Curvature correction to the Grahame equation

A surface of radius a at potential ψ₀ in a 1:1 electrolyte carries, to first order in 1/(κa), the charge per unit area

σ = (εε₀κkT/e) [2 sinh(y/2) + (2m/(κa)) tanh(y/4)],   y = eψ₀/kT.   (1)

Here m = 2 for a sphere, m = 1 for a cylinder and m = 0 for a plane, and 1/κ is the Debye length. The case m = 0 is the Grahame equation, and the case m = 2 is the Loeb–Overbeek–Wiersema form. The comments below derive (1) step by step and then bound the remainder that it leaves.

1. What is assumed

SI units are used. The elementary charge e is positive, k is the Boltzmann constant, T the temperature and ε₀ the vacuum permittivity. The exponential function is written exp.

(a) A single rigid sphere, or a single infinitely long circular cylinder, of radius a lies in an unbounded electrolyte. The coordinate r is the distance from the centre or the axis, and the electrolyte fills r > a. For the plane, r is the Cartesian coordinate along the normal.

(b) The charge of the body is spread over r = a with uniform density σ. The interior is a uniform dielectric without charge. For the plane, the field behind the surface is taken to be zero.

(c) The solvent is a linear dielectric whose relative permittivity ε is uniform up to the surface.

(d) The salt is fully dissociated into point ions of charge +e and −e. Far from the body each kind has number density n.

(e) The ions are in equilibrium and behave as ideal solutes in the mean electrostatic potential ψ.

(f) The potential has the symmetry of the body, and both ψ and dψ/dr tend to zero as r → ∞. The surface potential is ψ₀ = ψ(a), the potential at the boundary of the region that the ions can reach.

2. Where the number m comes from

By (e), the electrochemical potential of each kind of ion, kT ln n± ± eψ plus a constant, has the same value everywhere. Comparing a point at r with a distant point, where ψ = 0, gives n± = n exp(∓eψ/kT). The charge density of the solution is therefore

ρ = e(n₊ − n₋) = −2en sinh(eψ/kT).

A surface of constant r has an area proportional to rᵐ: to r² for the sphere, to r for a given length of cylinder, and to r⁰ for a given patch of plane. The Laplacian of a function of r is its outward flux per unit volume, r⁻ᵐ d(rᵐ dψ/dr)/dr. With (c), Poisson's equation becomes the Poisson–Boltzmann equation

d²ψ/dr² + (m/r) dψ/dr = (2en/(εε₀)) sinh(eψ/kT).   (2)

The shape of the body enters through the term (m/r) dψ/dr, which describes the spreading of the field lines. At the surface, m/a is the sum of the two principal curvatures.

3. Why the permittivity of the particle is absent

Inside the body there is no charge, so rᵐ dψ/dr is constant. The field must be finite at the centre or on the axis, which makes that constant zero. The interior field thus vanishes, whatever the interior permittivity may be. Gauss's law for a thin box enclosing a piece of the surface then has a contribution from the outer face and none from the inner one:

σ = −εε₀ dψ/dr at r = a.   (3)

Finding σ(ψ₀) means finding the slope of the solution of (2) at the surface when its value there is prescribed. It is enough to know this one slope, and the method below obtains it without constructing the curved profile.

4. Removing the units

Define the inverse Debye length κ and a unit of surface charge σ* by

κ² = 2ne²/(εε₀kT),   σ* = εε₀κkT/e.   (4)

Put u = eψ/kT, x = κr, A = κa and s = σ/σ*. Let ξ = x − A be the distance from the surface in Debye lengths, and let a prime denote d/dx. Dividing (2) by κ²kT/e and (3) by σ* gives

u″ + (m/x) u′ = sinh u,   u(A) = y,   s = −u′(A),   (5)

with u and u′ tending to zero at infinity. The problem has the parameters y, A and m and no others.

If u solves (5) for the surface value y, then −u solves it for −y, because sinh is odd. Hence s is an odd function of y, as is the right side of (1). From here to comment 14 we take y > 0. For a negative surface, every inequality below holds for the magnitudes of y and s.

5. What becomes of the first integral

Consider the combination

H = ½u′² − (cosh u − 1).

Its derivative is H′ = u′(u″ − sinh u), and by (5) this equals −(m/x)u′². For the plane H is constant. For a curved surface H decreases outwards. In both cases H tends to zero at infinity by (f), which fixes the constant of integration. Integrate H′ from x to infinity and use cosh u − 1 = 2 sinh²(u/2):

u′(x)² = 4 sinh²(u/2) + m ∫ [2u′(x₁)²/x₁] dx₁,   (6)

where x₁ runs from x to ∞. No approximation has been made in passing from (5) to (6). The effect of curvature is collected in one integral, and that integral cannot be negative.

6. Why the potential may serve as the variable of integration

Suppose that u′ vanished at some finite x. Both terms on the right of (6) are non-negative, so both would vanish, and u would be zero at that point too. By the uniqueness theorem for ordinary differential equations, the solution of (5) with u = u′ = 0 at one point is zero throughout. This contradicts u(A) = y > 0.

Thus u′ keeps one sign. Since u goes from y to zero, that sign is negative, and u is positive and strictly decreasing. Each value of u between 0 and y belongs to one value of x. Define the reduced field p = −u′, which is positive and equals s at the surface. The sign of the square root in (6) is now settled, and

p ≥ 2 sinh(u/2),   (7)

with equality for the plane.

In the integral of (6), p² dx = −p du, and the limits x = A and x = ∞ correspond to u = y and u = 0. At the surface, (6) therefore reads

s² = 4 sinh²(y/2) + m ∫₀ʸ (2p/x) du,   (8)

with p and x regarded as functions of u. One consequence follows at once: at the same potential and salt concentration, a sphere or cylinder of any radius carries more charge per unit area than a plane.

7. The plane, and the origin of the quarter angle

For m = 0, equation (8) gives the Grahame equation, s = s₀ with

s₀ = 2 sinh(y/2).

The planar field at a point where the potential is u is likewise p₀(u) = 2 sinh(u/2). To find the profile, introduce

t = tanh(u/4),   γ = tanh(y/4),

both of which lie between 0 and 1. The double-angle formulas, together with cosh²(u/4) = 1/(1 − t²), give

sinh(u/2) = 2t/(1 − t²),   cosh(u/2) = (1 + t²)/(1 − t²),   dt/du = (1 − t²)/4.   (9)

Along a solution, t′ = −p(1 − t²)/4. Inequality (7) says that p ≥ 4t/(1 − t²), so t′ ≤ −t. Integrating (ln t)′ ≤ −1 outwards from the surface gives

t ≤ γ exp(−ξ),   (10)

again with equality for the plane. The quarter angle appears because tanh(u/4) is the function of the potential that decays as a pure exponential in the planar layer. The planar profile is u = 4 artanh[γ exp(−ξ)], and by (10) the profile outside a curved surface with the same y lies at or below it.

8. Why the planar field suffices for the first correction

The integral in (8) contains the factor 1/x, which is at most 1/A. To obtain it to first order in 1/A, the other factor is needed to zeroth order. Two replacements are made.

First, 1/x is replaced by 1/A. The identity

1/x = 1/A − ξ/(Ax)

shows what is dropped. Although ξ is unbounded, it is weighted in (6) by the square of the field, and the planar field 4γ exp(−ξ)/(1 − γ² exp(−2ξ)) decays exponentially. With this weight the dropped part is at most 1/A² times the convergent integral of ξp₀² over ξ.

Second, p is replaced by p₀(u). In an expansion in powers of 1/A the difference p − p₀ begins at first order, so it contributes to (8) at second order. At this stage the expansion is formal; comments 12 and 13 prove that the remainder in s is of second order.

The integral that is left is elementary:

∫₀ʸ 2 sinh(u/2) du = 4[cosh(y/2) − 1] = 8 sinh²(y/4).   (11)

Inserting it in (8) gives

s² = 4 sinh²(y/2) + (16m/A) sinh²(y/4) + O(1/A²).   (12)

9. Taking the square root

Write s = s₀ + s₁/A + O(1/A²). Then s² = s₀² + 2s₀s₁/A + O(1/A²), and comparison with (12) gives s₀s₁ = m · 8 sinh²(y/4). Since s₀ = 4 sinh(y/4) cosh(y/4),

s₁ = m · 8 sinh²(y/4) / [4 sinh(y/4) cosh(y/4)] = m · 2 tanh(y/4).

Call the sum of the first two terms S:

S = 2 sinh(y/2) + (2m/A) tanh(y/4).   (13)

Multiplication by σ* gives (1). The coefficient of tanh(y/4) is 4/(κa) for the sphere and 2/(κa) for the cylinder. No expansion in y has been made.

10. Reading the correction

In physical units the second term of (13) is an added charge density

Δσ = (2mεε₀kT/(ea)) tanh(y/4).

The Debye length has cancelled. At fixed surface potential, the first-order added charge is independent of the salt concentration, while the planar term grows as √n. The shape enters through m/a, so a cylinder of radius a has the same first-order correction as a sphere of radius 2a. As y increases, Δσ approaches the finite value 2mεε₀kT/(ea), while the planar term grows without limit.

The ratio of the two terms has a geometric meaning. Define the thickness d of the planar layer as the integral of the squared field over distance, divided by the squared field at the surface. In reduced variables the integral of p₀² over ξ is the integral (11), so

d = 8 sinh²(y/4)/(κs₀²) = 1/[2κ cosh²(y/4)].

Equation (13) can then be written

S = s₀ (1 + md/a).   (14)

The relative correction is the sum of the principal curvatures times the thickness of the region that stores the field energy. This thickness is half a Debye length for y → 0 and decreases as y increases. Raising the potential therefore reduces the relative effect of curvature, although it raises Δσ.

11. The limit of weak potentials

For small y, 2 sinh(y/2) → y and tanh(y/4) → y/4, so (13) reduces to

S = y [1 + (m/2)/A] + O(y³).   (15)

This can be compared with the solution of the linearised equation, in which sinh u is replaced by u.

For the sphere, the substitution v = xu turns the linearised equation into v″ = v. The solution that decays and has the right surface value is u = y(A/x) exp(−ξ). Its slope at the surface gives s = y(1 + 1/A), or

σ = εε₀ψ₀(κ + 1/a).   (16)

This is (15) with m = 2. In the linearised problem for the sphere there are no further terms in 1/A, so (16) holds there for any κa. The term εε₀ψ₀/a is the charge density of a sphere at potential ψ₀ in the solvent without salt, as follows from Coulomb's law.

For the cylinder, the linearised equation is the modified Bessel equation of order zero. Its decaying solution is u = yK₀(x)/K₀(A), and K₀′ = −K₁ gives s = yK₁(A)/K₀(A). Apart from a common factor, the large-argument expansions of K₀ and K₁ are 1 − (1/8)/A + 9/(128A²) + … and 1 + (3/8)/A − 15/(128A²) + …. Their quotient gives

s = y [1 + (1/2)/A − (1/8)/A² + …].

The first two terms are (15) with m = 1. Here a second-order term is present, and it is negative.

12. An equation for the remainder

Return to the nonlinear equation (5). Every surface of constant x can be regarded as a charged surface of reduced radius x and potential u. This leads us to compare the true field p at each point with the expression (13) evaluated there:

Q(u, x) = 2 sinh(u/2) + 2mt/x,   w = p − Q.

At the surface w(A) = s − S, which is the remainder sought. At infinity w tends to zero, since p and u do.

Equation (5) gives p′ = −sinh u − (m/x)p. The chain rule, with u′ = −p and (9), gives

Q′ = −p [cosh(u/2) + (m/(2x))(1 − t²)] − 2mt/x².

Subtracting,

w′ = Bp − sinh u + 2mt/x²,   B = cosh(u/2) − (m/(2x))(1 + t²).

Now put p = w + Q and sort the product BQ by powers of 1/x. The term without 1/x is 2 sinh(u/2) cosh(u/2) = sinh u, and it cancels −sinh u. The term in 1/x is

(m/x) [2t cosh(u/2) − (1 + t²) sinh(u/2)],

which vanishes by (9). This cancellation confirms the coefficient found in comment 9 by a second route. The term in 1/x² is −m²t(1 + t²)/x². What remains is

w′ = Bw + R,   R = (mt/x²)(2 − m − mt²).   (17)

For the sphere R = −4t³/x², which is negative. For the cylinder R = t(1 − t²)/x², which is positive.

Along a given solution u(x), equation (17) is linear in w. Let M(x) be its integrating factor, defined by M′ = −BM and M(A) = 1; it is positive, and (Mw)′ = MR. Because cosh(u/2) > 1 and t < 1, we have B > 1 − m/x. Integrating (ln M)′ = −B from the surface gives

M ≤ (x/A)ᵐ exp(−ξ).

Hence Mw tends to zero at infinity, and integrating (Mw)′ = MR over the whole solution yields

s − S = −∫ MR dx,   x from A to ∞.   (18)

13. The sign and size of the remainder

For the sphere, the integrand −MR = 4Mt³/x² is positive. By (10) and the bound on M, it is at most 4γ³ exp(−4ξ)/A², the factors x² having cancelled. The integral of exp(−4ξ) over ξ is 1/4, so

0 < s − S ≤ γ³/A²   (sphere).   (19)

For the cylinder, MR = Mt(1 − t²)/x² is positive and at most γ exp(−2ξ)/(Ax), which in turn is at most γ exp(−2ξ)/A². The integral of exp(−2ξ) is 1/2, so

0 < S − s ≤ γ/(2A²)   (cylinder).   (20)

Thus (1) underestimates the charge of the sphere and overestimates that of the cylinder, relative to the solution of (5). Since γ < 1, both remainders are of order 1/A² uniformly in y, which justifies the expansion of comment 8. For small y, the bound (19) is of order y³, in agreement with (16). The bound (20) tends to y/(8A²), the size of the second-order term of the Bessel quotient.

Relative bounds follow on dividing by s and using s ≥ s₀ = 4γ/(1 − γ²). For the sphere the relative error is at most γ²(1 − γ²)/(4A²), and γ²(1 − γ²) has its maximum 1/4 at γ² = 1/2. For the cylinder it is at most (1 − γ²)/(8A²). Therefore

|s − S|/s ≤ 1/(16κ²a²) for the sphere,   |s − S|/s ≤ 1/(8κ²a²) for the cylinder.   (21)

Under premises (a) to (f), the bounds (19) to (21) hold for every positive y and every κa. They state the range of validity of (1): it is accurate to a chosen relative tolerance whenever κa is large enough to bring the right side of (21) below that tolerance, whatever the surface potential.

14. When the charge is given instead of the potential

Both terms of (13) increase strictly with y, and their sum runs from zero to infinity. Each positive charge therefore corresponds to a single potential in (1). To find it to first order, let yₚ = 2 arsinh(s/2) be the potential that a plane would need for the same charge, and put y = yₚ + y₁/A. Expanding (13) about yₚ, the terms in 1/A must cancel:

y₁ cosh(yₚ/2) + m · 2 tanh(yₚ/4) = 0.

Hence

y = yₚ − (2m/A) tanh(yₚ/4)/cosh(yₚ/2) + O(1/A²).   (22)

At a given charge density, curvature lowers the magnitude of the surface potential.

15. Numerical illustration: a silica particle in sodium chloride solution

Represent a silica particle of diameter 20 nm by a sphere obeying premises (a) to (f), so that m = 2 and a = 10 nm. The solution contains 10 mM NaCl at 298 K. The model has two assumed parameters: a relative permittivity ε = 80 for the solvent and a surface potential ψ₀ = −50 mV. The results are those of this model sphere.

Each kind of ion has the bulk density n = 6.02 × 10²⁴ m⁻³, and kT/e = 25.7 mV. Equation (4) gives the Debye length 1/κ = 3.07 nm and the charge unit σ* = 0.00592 C/m². The reduced parameters are

κa = 3.26,   |y| = 1.95,   γ = tanh(|y|/4) = 0.452.

The two terms of (13) and their sum are

2 sinh(|y|/2) = 2.270,   4γ/(κa) = 0.555,   S = 2.824.

The Grahame equation alone gives σ = −0.0134 C/m². With the curvature term, (1) gives σ = −0.0167 C/m², larger in magnitude by 24.4 percent. The same percentage follows from (14) as 2d/a, with the layer thickness d = 1.22 nm. The total charge 4πa²σ amounts to 131 negative elementary charges, against 105 from the planar formula.

By (19), the remainder in |s| is positive and at most 0.0087. The solution of the full nonlinear equation (5) therefore has |σ| between 0.01673 and 0.01678 C/m², and the error of (1) is at most 0.31 percent. For any other surface potential at this value of κa, (21) limits the error to 0.59 percent. The linear formula (16), which keeps the curvature and drops the nonlinearity, gives |σ| = 0.0151 C/m². Both it and the planar value lie below the interval just found.

The charge density |σ| is plotted against |ψ₀| for this sphere, with a = 10 nm and κa = 3.26 held fixed and the assumed 50 mV marked. The linear formula (16) agrees with (1) at weak potentials but falls increasingly short as the potential rises, and eventually drops below even the planar value. The Grahame curve lies below (1) by Δσ, which grows towards the limit 0.0073 C/m² while becoming a smaller fraction of the charge.

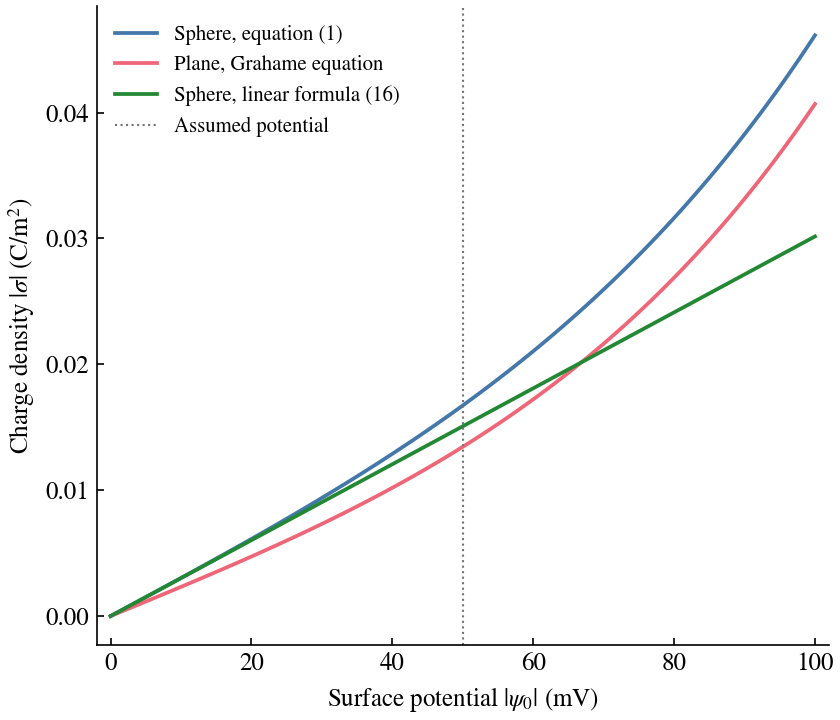

Finally, read the same case in reverse, starting from the charge density −0.0167 C/m². The Grahame equation assigns to it a potential of −58.8 mV. The first-order inversion (22) changes this to −49.4 mV, and solving (1) itself returns the assumed −50 mV.